## How does the transfer of a square-law differential pair scale in a current-steering DAC?

I'm sizing the switch pairs of a binary-weighted 10-bit current-steering DAC. For two matched square-law transistors with $b=\mu C_{ox}W/L$ and tail current $I$, I have the differential output current

$$D=I_1-I_2=\frac b2\,V\sqrt{\frac{4I}{b}-V^2},$$

with full steering at $|V|=\sqrt{2I/b}$. My smallest cell carries 20 µA, its switches have $W/L=8$, and the gates are driven differentially to $V=\pm 0.25$ V. At that drive the square root turns imaginary. Where does the formula stop, what are its limits in $V$, $I$ and $b$, and how must the switches scale from the smallest cell to the largest?

---

## Answer

The formula stops at $|V|=V_s=\sqrt{2I/b}$. Beyond that, one transistor is off and $D=\pm I$. Everything else follows from the single ratio $V/V_s$, so switches with $W/L$ proportional to their cell current all behave alike.

### Premises and derivation

Both transistors are saturated when they conduct, with

$$I_j=\frac b2\,(V_{GS,j}-V_T)^2\quad (V_{GS,j}>V_T),\qquad I_j=0\ \text{otherwise}.$$

They share the same constant $V_T$ and $b$. The tail source is ideal, so $I_1+I_2=I$. The treatment is static, and $V=V_{G1}-V_{G2}$.

While both conduct, subtracting the two gate-source voltages removes $V_T$ and the common source potential:

$$V=\sqrt{\frac{2I_1}{b}}-\sqrt{\frac{2I_2}{b}}.$$

Squaring gives

$$2\sqrt{I_1I_2}=I-\frac{bV^2}{2}.$$

The left side cannot be negative, which requires $|V|\le V_s$. Since $D^2=I^2-4I_1I_2$,

$$D^2=I^2-\left(I-\frac{bV^2}{2}\right)^2=\frac{b^2V^2}{4}\left(\frac{4I}{b}-V^2\right).$$

$D$ has the sign of $V$, which gives your formula. For $V_s<|V|<2\sqrt{I/b}$ the root is still real, but it belongs to a negative value of $2\sqrt{I_1I_2}$ and describes no state of the circuit. The full transfer is therefore

$$D=\begin{cases}\dfrac b2V\sqrt{\dfrac{4I}{b}-V^2}, & |V|\le V_s,\\ I\,\mathrm{sgn}\,V, & |V|\ge V_s.\end{cases}$$

### Dimensional analysis

The four quantities $D$, $I$, $b$ and $V$ contain two independent dimensions, current and voltage, with $b$ in A/V². They form two dimensionless groups:

$$y=\frac DI,\qquad x=\frac{V}{V_s}=V\sqrt{\frac{b}{2I}}.$$

Substitution turns the transfer into a curve without parameters:

$$y=x\sqrt{2-x^2}\quad(|x|\le1),\qquad y=\mathrm{sgn}\,x\quad(|x|\ge1).$$

The voltage scale is

$$V_s=\sqrt{\frac{2IL}{\mu C_{ox}W}}.$$

Doubling $I$ or $L$ raises it by $\sqrt2$. Doubling $\mu$, $C_{ox}$ or $W$ lowers it by $\sqrt2$.

### Limits in the drive voltage

Take $V>0$; the curve is odd.

**Small drive.** Expanding the root about $x=0$,

$$y=\sqrt2\,x\left(1-\frac{x^2}{4}-\frac{x^4}{32}-\dots\right),$$

or, in the original variables,

$$D=\sqrt{bI}\,V\left(1-\frac{bV^2}{8I}-\dots\right).$$

The initial slope is $\sqrt{bI}$, and the leading correction is compressive.

**Just below full steering.** Put $\delta=1-x$. Because $y^2=1-(1-x^2)^2$ and $1-x^2=2\delta-\delta^2$,

$$y=1-2\delta^2+2\delta^3-\dots$$

The slope vanishes at $x=1$, so the curve joins the plateau without a kink. The current left in the transistor that is turning off is $I_2/I=(1-y)/2=\delta^2-\delta^3+\dots$

**Beyond full steering.** $D$ no longer changes, but the common source potential $V_S$ does. Hold the mean gate voltage $V_{CM}$ fixed and write $V_S=V_{CM}-V_T-p$. Then

$$p=\frac{V_s}{2}\sqrt{2-x^2}\quad(x\le1),\qquad p=V_s-\frac V2\quad(x\ge1).$$

The first form is half the sum of the two overdrives. The second is the overdrive $V_s$ of the conducting transistor, less the $V/2$ by which its gate lies above $V_{CM}$. Relative to balance, the source therefore rises by

$$\Delta V_S=\frac V2-V_s\left(1-\frac1{\sqrt2}\right)\quad(x\ge1).$$

Extra drive adds no output current, yet half of it appears at the tail node. Saturation also requires the conducting drain to stay above $V_{CM}+V/2-V_T$, so the same half is taken from the output headroom.

### Limits in tail current and in device strength

At fixed $V$ and $b$, define $I_s=bV^2/2$, the largest tail current that is fully steered. The transfer becomes

$$D=\sqrt{I_s(2I-I_s)}\quad(I\ge I_s),\qquad D=I\quad(I\le I_s).$$

At fixed $V$ and $I$, define $b_s=2I/V^2$, the smallest $b$ that steers fully. Then $x^2=b/b_s$ for $b\le b_s$. With a small $\eta>0$ as the relative distance from the edge, the regimes are:

| Regime | Result with leading correction |
|---|---|
| $I\gg I_s$ | $D=V\sqrt{bI}\,[1-bV^2/(8I)]$ |
| $I=I_s(1+\eta)$ | $D=I_s\sqrt{1+2\eta}\approx I_s(1+\eta-\eta^2/2)$ |
| $I\le I_s$ | $D=I$, no correction in this model |
| $b\ll b_s$ | $D=V\sqrt{bI}\,[1-bV^2/(8I)]$ |
| $b=b_s(1-\eta)$ | $D=I\sqrt{1-\eta^2}\approx I(1-\eta^2/2)$ |
| $b\ge b_s$ | $D=I$, no correction in this model |

A large tail current and a weak transistor are the same limit, $x\to0$. In it the output grows as the square root of the tail current, not in proportion to it.

### Where the crossovers lie

Two markers should be kept apart.

1. **Intersection of the asymptotes.** The line $y=\sqrt2x$ meets $y=1$ at $x=1/\sqrt2$, which means $V_c=\sqrt{I/b}$, $I_c=bV^2$ or $b_c=I/V^2$. The true curve there has $y=\sqrt3/2$. $V_c$ is also the overdrive of each transistor at balance.
2. **Edge of full steering.** This is $x=1$, which means $V_s=\sqrt2V_c$, $I_s=I_c/2$ or $b_s=2b_c$.

The linear range needs a tolerance. If the line may exceed the curve by a fraction $t$ of the line's value, then $1-\sqrt{1-x^2/2}=t$, so

$$V_t=V_s\sqrt{2t(2-t)}\approx2\sqrt t\,V_s\quad(t\ll1).$$

This holds for $t\le1-1/\sqrt2$, where $V_t\le V_s$.

### Numbers for your smallest cell

I use an assumed $\mu C_{ox}=250$ µA/V², so the voltages and currents below belong to this model. With your $W/L$, $b=2$ mA/V².

| Quantity | Value |
|---|---|
| Initial slope $\sqrt{bI}$ | 200 µA/V |
| Linear to 1 %, $V_t$ | 28.2 mV |
| Asymptote crossover $V_c$ | 100 mV |
| Full steering $V_s$ | 141 mV |
| Root of your formula vanishes, $2\sqrt{I/b}$ | 200 mV |
| Largest fully steered current at your drive, $I_s$ | 62.5 µA |
| Smallest $W/L$ for full steering at your drive | 2.56 |
| Source rise from balance to your drive | 83.6 mV |

Your drive is 1.77 times $V_s$. It lies past the zero of the root, which explains the imaginary result; the correct output is $D=\pm I$.

The full transfer levels off at $V_s=141$ mV, whereas your formula turns back down there and falls to zero at 200 mV. The curves give $D$ against $V$ for the smallest cell, with $I=20$ µA and $b=2$ mA/V² held fixed. The small-drive line reaches the plateau value already at $V_c=100$ mV, where the full transfer is still below it.

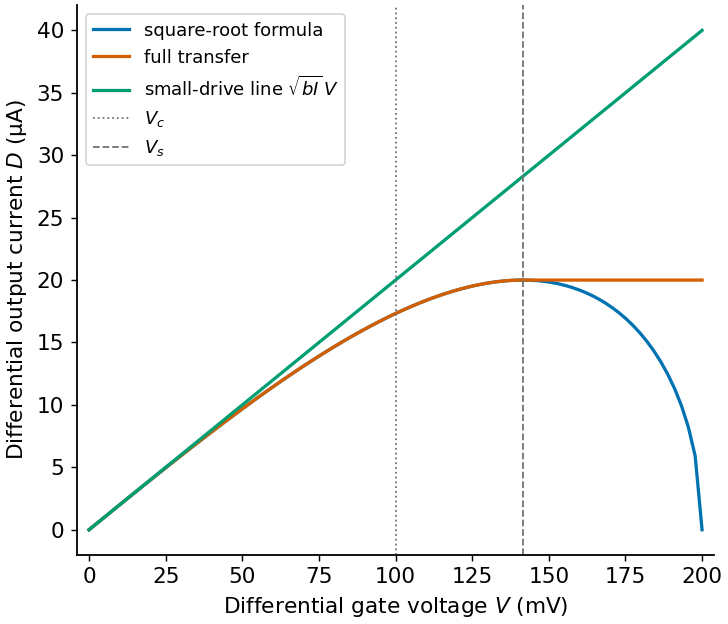

### Scaling across the ten bits

Cell $k$ carries $I_k=2^kI_0$, with $k=0$ to 9. Suppose first that every cell keeps the switch of the smallest one. Then $V_{s,k}=2^{k/2}V_{s,0}$, and at your drive:

| $k$ | $I_k$ (µA) | $V_{s,k}$ (mV) | $D_k/I_k$ | Small-$x$ form with first correction |
|---|---|---|---|---|
| 0 | 20 | 141 | 1 | does not apply |
| 1 | 40 | 200 | 1 | does not apply |
| 2 | 80 | 283 | 0.976 | 1.01 |
| 5 | 640 | 800 | 0.431 | 0.431 |
| 9 | 10240 | 3200 | 0.110 | 0.110 |

Cells 0 and 1 are fully steered, and cells from 2 upwards are not. In the upper cells the output weight tends towards a factor $\sqrt2$ per bit: $D_9/D_8=1.416$, where a binary converter needs a doubling.

The remedy is to keep $I_k/b_k$ constant, so that $(W/L)_k=2^k(W/L)_0$. Every cell then has the same $V_s$ and the same $x$. The largest cell gets $W/L=4096$; full steering at your drive requires at least 1311.

### How little drive would 10 bits tolerate?

Let each scaled cell leave a fraction $\varepsilon$ of its current in the wrong branch. It delivers $\pm(1-2\varepsilon)I_k$, so the end-point output falls short by $2\varepsilon(2^N-1)I_0$. One LSB of differential output is $2I_0$. Allowing half an LSB at the end point gives

$$\varepsilon=\frac{1}{2(2^N-1)}.$$

Inserting $I_1=(1-\varepsilon)I$ and $I_2=\varepsilon I$ into the voltage equation gives the drive needed:

$$V_\varepsilon=V_s\left(\sqrt{1-\varepsilon}-\sqrt\varepsilon\right)=V_s\left(1-\sqrt\varepsilon-\frac\varepsilon2-\dots\right).$$

For $N=10$, $\varepsilon=4.89 \times 10^{-4}$ and $V_\varepsilon=138$ mV, which is 3.16 mV below $V_s$. For large $N$ the relative gap tends to $2^{-(N+1)/2}$, so each added bit narrows it by $\sqrt2$. The required drive itself approaches the finite value $V_s$: resolution sets the small distance from the steering edge, while $I/b$ sets the edge.